# Which sound wave carries more away?

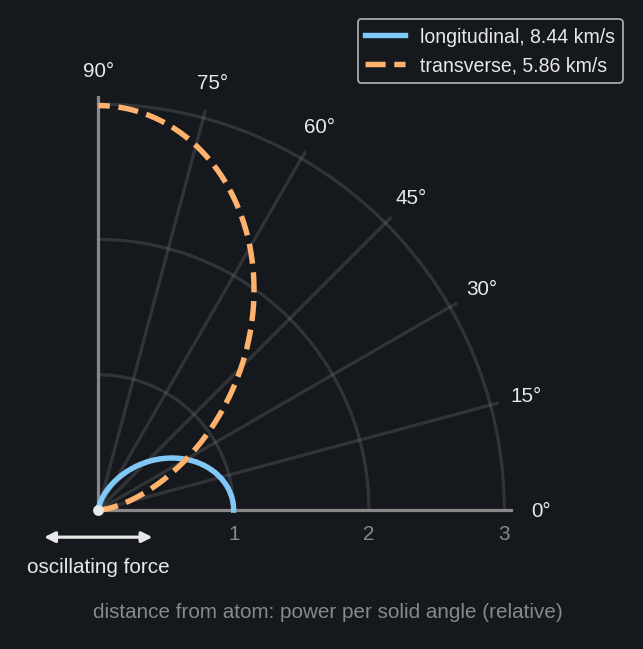

In a silicon crystal, an atom of a heavier or lighter isotope disturbs a passing sound wave. It acts like a small extra force, shaking to and fro, and sends out two kinds of wave. The farther a curve lies from the white dot, the more power goes that way, per equal patch of sky. The curves are calculated for a simplified silicon whose sound speeds are the same in every direction; in the real crystal they vary.

## Ahead or to the side

Along the force, the longitudinal wave (blue) wins: its atoms move along its path, just as the force pushes. At right angles, only the transverse wave (orange) remains. The lead changes where the curves cross; read that angle from the spokes.

## In all directions together

Cube the ratio of the two speeds in the legend, and you get the orange curve's reach on the vertical axis. Slower waves offer the force more ways to vibrate at the same pitch.

Now spin the picture around the force line. "Ahead" stays a narrow region, while "sideways" sweeps out a broad belt. This doubles the transverse advantage: in total, transverse waves carry away about six times as much power.